# Average sign of ideal fermions in a harmonic trap

**Conventions.** $N$ identical particles without mutual interaction move in $d$ dimensions in an isotropic trap of angular frequency $\omega$. All have the same spin state, so the spatial wave function of fermions is antisymmetric. Energies include the zero-point part. Write

$$\beta=\frac{1}{k_BT},\qquad x=\beta\hbar\omega,\qquad q=e^{-x},\qquad t=\tanh\frac{x}{2}=\frac{1-q}{1+q}.$$

The upper sign in $\pm$ refers to bosons, the lower to fermions. $Z_N^{\pm}$ is the canonical partition function, with $Z_0^{\pm}=1$, and $z(\beta)=Z_1^{\pm}$ is that of one particle.

## Problem 1. The sign as a ratio of partition functions

A path-integral simulation samples positions and permutations with a positive weight and records the sign of each permutation. Show that its mean sign is $Z_N^-/Z_N^+$.

**Solution.** The projector on (anti)symmetric states is $\frac{1}{N!}\sum_P(\pm1)^P P$, where $(-1)^P$ is the parity of $P$. Its trace with $e^{-\beta H}$ is

$$Z_N^{\pm}=\sum_P(\pm1)^P\int d\mathbf r_1\cdots d\mathbf r_N\,W_P,\qquad W_P=\frac{1}{N!}\prod_{i=1}^N\rho(\mathbf r_i,\mathbf r_{P(i)};\beta).$$

Here $\rho$ is the one-particle density matrix. With lengths in units of $\sqrt{\hbar/m\omega}$, it is a product over the $d$ directions of Mehler kernels

$$\rho_1(r,r';\beta)=\frac{1}{\sqrt{2\pi\sinh x}}\exp\left[-\frac{(r^2+r'^2)\cosh x-2rr'}{2\sinh x}\right]>0.$$

So $W_P>0$, and $W_P$ can serve as a sampling weight. The recorded sign is $s=(-1)^P$, hence

$$\langle s\rangle=\frac{\sum_P(-1)^P\int W_P}{\sum_P\int W_P}=\frac{Z_N^-}{Z_N^+}.$$

Time slices leave this unchanged if each slice uses the kernel above. Since $\rho(\beta)$ is the convolution of $\rho(\beta/M)$ with itself over $M$ slices, the intermediate integrals give back $W_P$ at fixed $P$.

With $F^\pm=-k_BT\ln Z_N^\pm$ the result reads

$$\langle s\rangle=e^{-\beta(F^--F^+)}.$$

The mean sign measures the free-energy cost of antisymmetry.

## Problem 2. One particle and one cycle

Find $z(\beta)$, and the integral that belongs to a permutation cycle of length $k$.

**Solution.** Each direction has levels $\hbar\omega(n+\tfrac12)$, $n=0,1,\dots$ The geometric series gives

$$z(\beta)=\left[\sum_{n=0}^{\infty}e^{-x(n+1/2)}\right]^d=\left[\frac{1}{2\sinh(x/2)}\right]^d=\left[\frac{q^{1/2}}{1-q}\right]^d.$$

A $k$-cycle links $k$ density matrices into a closed chain:

$$\int d\mathbf r_1\cdots d\mathbf r_k\,\rho(\mathbf r_1,\mathbf r_2;\beta)\cdots\rho(\mathbf r_k,\mathbf r_1;\beta)=\mathrm{Tr}\,e^{-k\beta h}=z(k\beta),$$

where $h$ is the one-particle Hamiltonian. A cycle of $k$ particles therefore counts as one particle at temperature $T/k$.

## Problem 3. The recursion

Derive

$$Z_N^{\pm}=\frac1N\sum_{k=1}^{N}(\pm1)^{k+1}z(k\beta)\,Z_{N-k}^{\pm}.$$

**Solution.** Sort the permutations by the length $k$ of the cycle that holds particle $N$.

- The other $k-1$ members, in their order along the cycle, can be chosen in $(N-1)!/(N-k)!$ ways.
- The cycle contributes $z(k\beta)$. Its parity factor is $(\pm1)^{k-1}=(\pm1)^{k+1}$, because a $k$-cycle is a product of $k-1$ swaps.
- The remaining $N-k$ particles are permuted freely. Their sum, without the prefactor $1/(N-k)!$, is $(N-k)!\,Z_{N-k}^{\pm}$.

Together,

$$Z_N^\pm=\frac{1}{N!}\sum_{k=1}^N\frac{(N-1)!}{(N-k)!}(\pm1)^{k+1}z(k\beta)\,(N-k)!\,Z_{N-k}^\pm,$$

and the factorials reduce to $1/N$.

For the first two nontrivial cases, with $z_k=z(k\beta)$,

$$Z_2^\pm=\tfrac12\left(z_1^2\pm z_2\right),\qquad Z_3^\pm=\tfrac16\left(z_1^3\pm3z_1z_2+2z_3\right).$$

The coefficients in $Z_3^\pm$ count one identity, three swaps and two 3-cycles.

## Problem 4. Two particles in $d$ dimensions

Find $\langle s\rangle$ for $N=2$ and its leading behaviour at high and low temperature.

**Solution.** From Problem 2 and $\sinh x=2\sinh(x/2)\cosh(x/2)$,

$$\frac{z_2}{z_1^2}=\left[\frac{4\sinh^2(x/2)}{2\sinh x}\right]^d=\tanh^d\frac{x}{2}=t^d.$$

Dividing $Z_2^-$ by $Z_2^+$ gives

$$\boxed{\langle s\rangle_{N=2}=\frac{1-t^d}{1+t^d}}$$

*High temperature.* For $x\to0$, $t\simeq x/2$, so $\langle s\rangle\simeq1-2(x/2)^d$. At fixed small $x$ the loss of sign shrinks as $d$ grows.

*Low temperature.* For $q\to0$, $t\simeq1-2q$ and $t^d\simeq1-2dq$, so $\langle s\rangle\simeq d\,q$. The exponential $q=e^{-\beta\hbar\omega}$ is the cost of lifting one fermion to the first excited shell. The factor $d$ counts the states of that shell.

*Special cases.* For $d=1$, $(1-t)/(1+t)=q=e^{-x}$. For $d=2$,

$$\frac{1-t^2}{1+t^2}=\frac{\cosh^2(x/2)-\sinh^2(x/2)}{\cosh^2(x/2)+\sinh^2(x/2)}=\frac{1}{\cosh x}.$$

## Problem 5. $N$ particles in one dimension

Show that for $d=1$ the mean sign is a pure exponential at every temperature.

**Solution.** By Problem 1, $Z_N^\pm$ is the trace over (anti)symmetric states. It can therefore be summed in the occupation basis.

A fermion state is a set of distinct levels $n_1<n_2<\dots<n_N$. Define

$$m_j=n_j-(j-1),\qquad j=1,\dots,N.$$

Then $0\le m_1\le m_2\le\dots\le m_N$, which labels a boson state. The step can be undone by adding $j-1$ again, so it pairs each fermion state with one boson state and leaves none over. The energies of a pair differ by

$$\hbar\omega\sum_{j=1}^N(j-1)=\hbar\omega\,\frac{N(N-1)}{2},$$

which is the same for every pair. The Boltzmann factor of this shift comes out of the sum:

$$\boxed{\langle s\rangle_{d=1}=\exp\left[-\beta\hbar\omega\,\frac{N(N-1)}{2}\right]}$$

For $N=2$ this is $e^{-x}$, in agreement with Problem 4. The free-energy difference $F^--F^+=\hbar\omega N(N-1)/2$ does not depend on temperature.

## Problem 6. What a small sign costs

A simulation draws $M$ independent configurations. How large must $M$ be for a relative standard error $\delta$ of the mean sign?

**Solution.** Since $s=\pm1$, $s^2=1$ and the variance of one draw is $1-\langle s\rangle^2$. The standard error of the mean is $\sqrt{(1-\langle s\rangle^2)/M}$. Setting it equal to $\delta\langle s\rangle$,

$$M=\frac{1}{\delta^2}\left(\frac{1}{\langle s\rangle^2}-1\right).$$

With Problem 5, the one-dimensional trap needs

$$M=\frac{e^{\beta\hbar\omega N(N-1)}-1}{\delta^2}.$$

At fixed temperature the exponent grows quadratically with $N$. At fixed $N\geq2$ it grows linearly with $1/T$.

The mean sign matters for every observable $O$ that is evaluated on the sampled configurations, because the fermion average is the quotient $\langle Os\rangle/\langle s\rangle$.

## Problem 7. Three particles in two dimensions

Find $\langle s\rangle$ for $N=3$, $d=2$. Show that it rises steadily with temperature, and find its low-temperature form.

**Solution.** Start from $Z_3^\pm$ in Problem 3 and divide by $z_1^3$. One ratio is known, $z_2/z_1^2=t^d$. The other is

$$\frac{z_3}{z_1^3}=\left[\frac{(1-q)^3}{1-q^3}\right]^d=u^d,\qquad u=\frac{(1-q)^2}{1+q+q^2}.$$

So in any dimension

$$\langle s\rangle_{N=3}=\frac{1-3t^d+2u^d}{1+3t^d+2u^d}.$$

Now set $d=2$ and multiply numerator and denominator by $(1+q)^2(1+q+q^2)^2$. The three terms become

$$\begin{aligned}
(1+q)^2(1+q+q^2)^2&=1+4q+8q^2+10q^3+8q^4+4q^5+q^6,\\
3(1-q)^2(1+q+q^2)^2&=3-6q^3+3q^6,\\
2(1-q)^4(1+q)^2&=2-4q-2q^2+8q^3-2q^4-4q^5+2q^6.
\end{aligned}$$

The first minus the second plus the third is $6q^2(1+4q+q^2)$. The sum of all three is $6(1+q^2+2q^3+q^4+q^6)$. Therefore

$$\langle s\rangle=\frac{q^2(1+4q+q^2)}{1+q^2+2q^3+q^4+q^6}.$$

Dividing both parts by $q^3$ pairs the powers $q^n$ and $q^{-n}$ into hyperbolic cosines:

$$\boxed{\langle s\rangle_{N=3,\,d=2}=\frac{2+\cosh x}{1+\cosh x+\cosh3x}}$$

*Monotonic.* Let $c=\cosh x\ge1$. With $\cosh3x=4c^3-3c$,

$$\frac{1}{\langle s\rangle}=\frac{4c^3-2c+1}{c+2},\qquad \frac{d}{dc}\frac{1}{\langle s\rangle}=\frac{8c^3+24c^2-5}{(c+2)^2}>0.$$

Since $c$ falls as $T$ rises, $\langle s\rangle$ rises with $T$. It tends to 1 for $x\to0$.

*Low temperature.* For $q\to0$, $\langle s\rangle\simeq q^2=e^{-2\beta\hbar\omega}$. This matches the ground states: three bosons have energy $3\hbar\omega$, while three fermions fill the lowest state and both states of the next shell, with energy $(1+2+2)\hbar\omega=5\hbar\omega$.

*A bound.* For $0<q<1$ the numerator bracket exceeds the denominator by $4q-2q^3-q^4-q^6$, which is positive because each of the powers $q^3,q^4,q^6$ is below $q$. Hence $\langle s\rangle>e^{-2\beta\hbar\omega}$, and by Problem 1

$$F^--F^+<2\hbar\omega$$

at every finite temperature.

## Problem 8. Three polarised electrons in a silicon MOS dot

Model a silicon MOS quantum dot at 4 K that holds three electrons of equal spin. Take an isotropic parabolic in-plane confinement with an assumed level spacing $\hbar\omega$ of 1 meV. Assume further that all three electrons stay in one valley state and in the lowest vertical subband, and switch off their Coulomb repulsion. Find

1. the mean sign,
2. the shares of the permutation classes in the sampling,
3. the number of independent configurations for a relative standard error of 0.1,
4. the temperature at which the mean sign reaches 0.1.

**Solution.** The premises leave a two-dimensional oscillator with $N=3$. The common subband and valley energy $E_0$ multiplies both $Z_3^+$ and $Z_3^-$ by $e^{-3\beta E_0}$ and cancels in the ratio. The effective mass enters $z(\beta)$ through $\omega$ alone, so no separate value is needed.

**1. Mean sign.** The reduced level spacing is $x=\hbar\omega/k_BT=$ 2.90. Problem 7 gives

$\langle s\rangle=$ 0.00368.

The low-temperature form $e^{-2x}$ gives 0.00302, which lies below the full result, as the bound requires. The free-energy cost of antisymmetry is $-k_BT\ln\langle s\rangle=$ 1.93 meV, below $2\hbar\omega=$ 2 meV.

**2. Permutation classes.** The sampling weights are the three terms of $1+3t^2+2u^2$, each divided by their sum. Here $t^2=$ 0.802 and $u^2=$ 0.713.

| Class | Members | Sign | Share of samples |
|---|---|---|---|
| identity | 1 | $+1$ | 0.2069 |
| swaps | 3 | $-1$ | 0.4982 |
| 3-cycles | 2 | $+1$ | 0.2949 |

The even classes together hold 0.5018 of the samples and the odd class holds 0.4982. The mean sign is the difference of these two shares.

**3. Sampling cost.** Problem 6 with $\delta=$ 0.1 gives

$M=$ 7.38 × 10⁶ independent configurations.

Two cases at the same $x$ show how the cost depends on particle number and dimension.

| Model | Formula | $\langle s\rangle$ | $M$ |
|---|---|---|---|
| two electrons, $d=2$ | $1/\cosh x$ | 0.110 | 8230 |
| three electrons, $d=2$ | Problem 7 | 0.00368 | 7.38 × 10⁶ |
| three electrons, $d=1$ | $e^{-3x}$ | 1.66 × 10⁻⁴ | 3.63 × 10⁹ |

The third electron in the dot multiplies the cost by 897. Freezing one in-plane direction as well multiplies it by a further 492. In one dimension the third fermion must go to the second excited level, whereas in two dimensions the first excited shell has room for it.

**4. Temperature for a given sign.** By Problem 7 the mean sign rises steadily with $T$, so the equation

$$\frac{2+\cosh x}{1+\cosh x+\cosh3x}=\langle s\rangle_{\text{target}}$$

has one positive root. For a target of 0.1 it is $x=$ 1.45, and

$T=\hbar\omega/(k_Bx)=$ 7.98 K.

Solving for the temperature at a given sign means finding where the full curve of $\langle s\rangle$ against $T$, drawn for three electrons in two dimensions at fixed $\hbar\omega=$ 1 meV, crosses the target of 0.1. The low-temperature form $e^{-2x}$ approaches this curve on cooling but lies below it throughout, so it would reach the target only at a higher temperature.

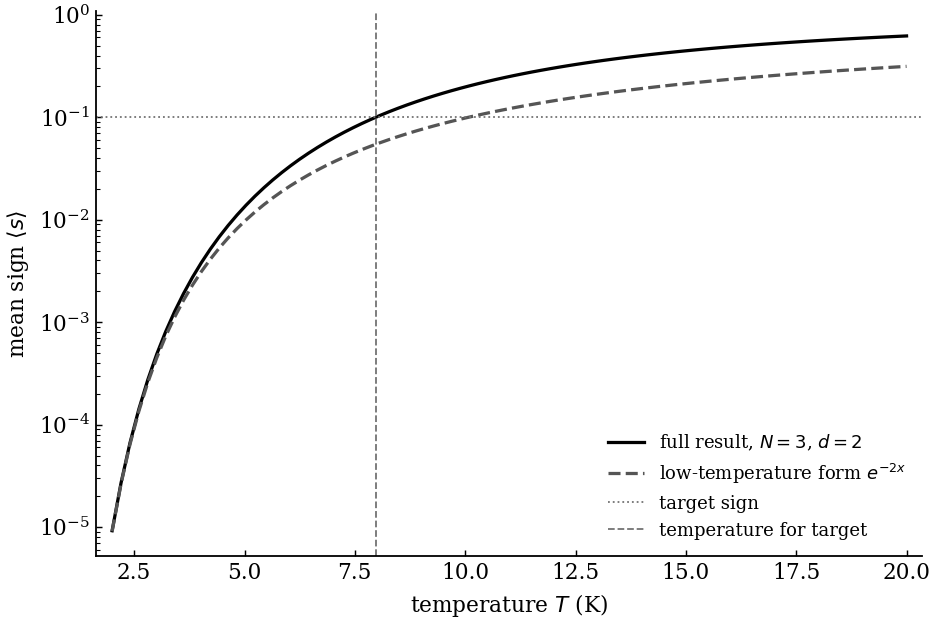

All numbers belong to the ideal model dot with the assumed level spacing. For another spacing, the temperature in part 4 scales in proportion to $\hbar\omega$, because $\langle s\rangle$ depends on $\hbar\omega$ and $T$ through $x$ alone.